# Electron Density from the Modes of a Strip

A narrow conducting strip divides its electrons among transverse modes. Hard side walls a distance $W$ apart fix the wavenumber across the strip at $k_y=j\pi/W$, with $j=1,2,\dots$, while the wavenumber $k_x$ along it remains free. Each open mode is therefore a line in the $k$ plane, filled at zero temperature out to the Fermi contour. The figure shows these lines for a model strip with a single silicon-like valley, whose two masses are 0.19 and 0.92 free electron masses. The valley is placed in two orientations, with the same number of electrons per area in both.

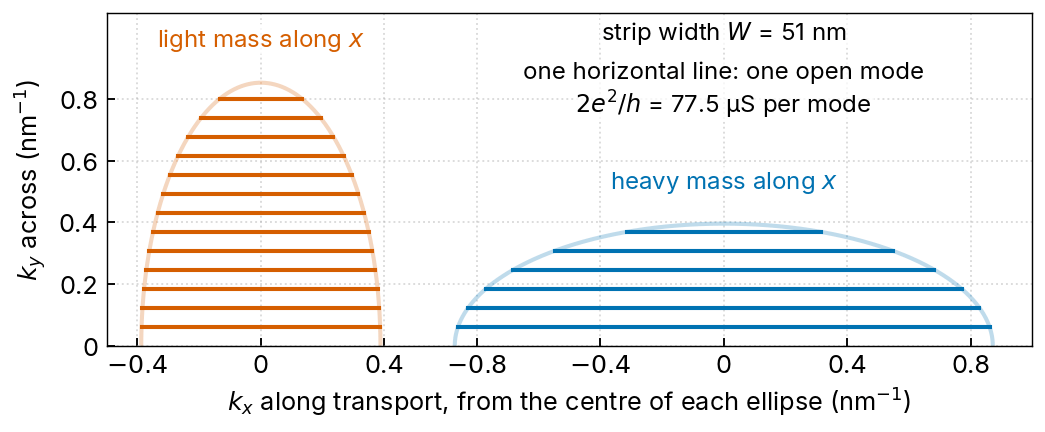

That number, the sheet density $n$, is not marked on either axis, but the lines contain it. Per unit length of strip, a mode has $2/(2\pi)$ states per unit of $k_x$, the 2 being for spin. A line of length $\ell$ thus holds $\ell/\pi$ electrons per unit length of strip. Adding all the lines of one colour and dividing by the width gives

$$n=\frac{1}{\pi W}\sum \ell .$$

Take the blue set. Read the length of each line from end to end, from the longest at the bottom to the shortest under the top of the arch. The lengths add up to about $8\ \text{nm}^{-1}$, so

$$n\approx\frac{8\ \text{nm}^{-1}}{\pi\times 51\ \text{nm}}\approx 0.05\ \text{nm}^{-2}=5\times10^{12}\ \text{cm}^{-2}.$$

The orange lines, laid end to end, must reach the same total. They are shorter, and there are more of them.

The conductance uses the same lines differently. Suppose that no electron scatters in the strip and that the contacts absorb every electron reaching them. A small voltage $V$ then fills the right-moving end of each line a little further than the left-moving end, by $\delta k=eV/(\hbar v)$, where $v$ is the velocity there. These extra electrons, $\delta k/\pi$ per unit length, carry the current

$$ev\,\frac{\delta k}{\pi}=\frac{2e^2}{h}V .$$

The velocity has cancelled, and the length of the line never entered. Density is the total length of the lines; ballistic conductance is their number.

Count the lines of each colour and multiply by the value per mode to obtain the two conductances. Their ratio follows from the lengths too. If $\bar\ell$ is the mean length of a line, the number of modes is $\pi nW/\bar\ell$, and

$$G=\frac{2e^2}{h}\,\frac{\pi nW}{\bar\ell}.$$

At fixed density and width, the orientation that stores fewer electrons in each mode conducts better.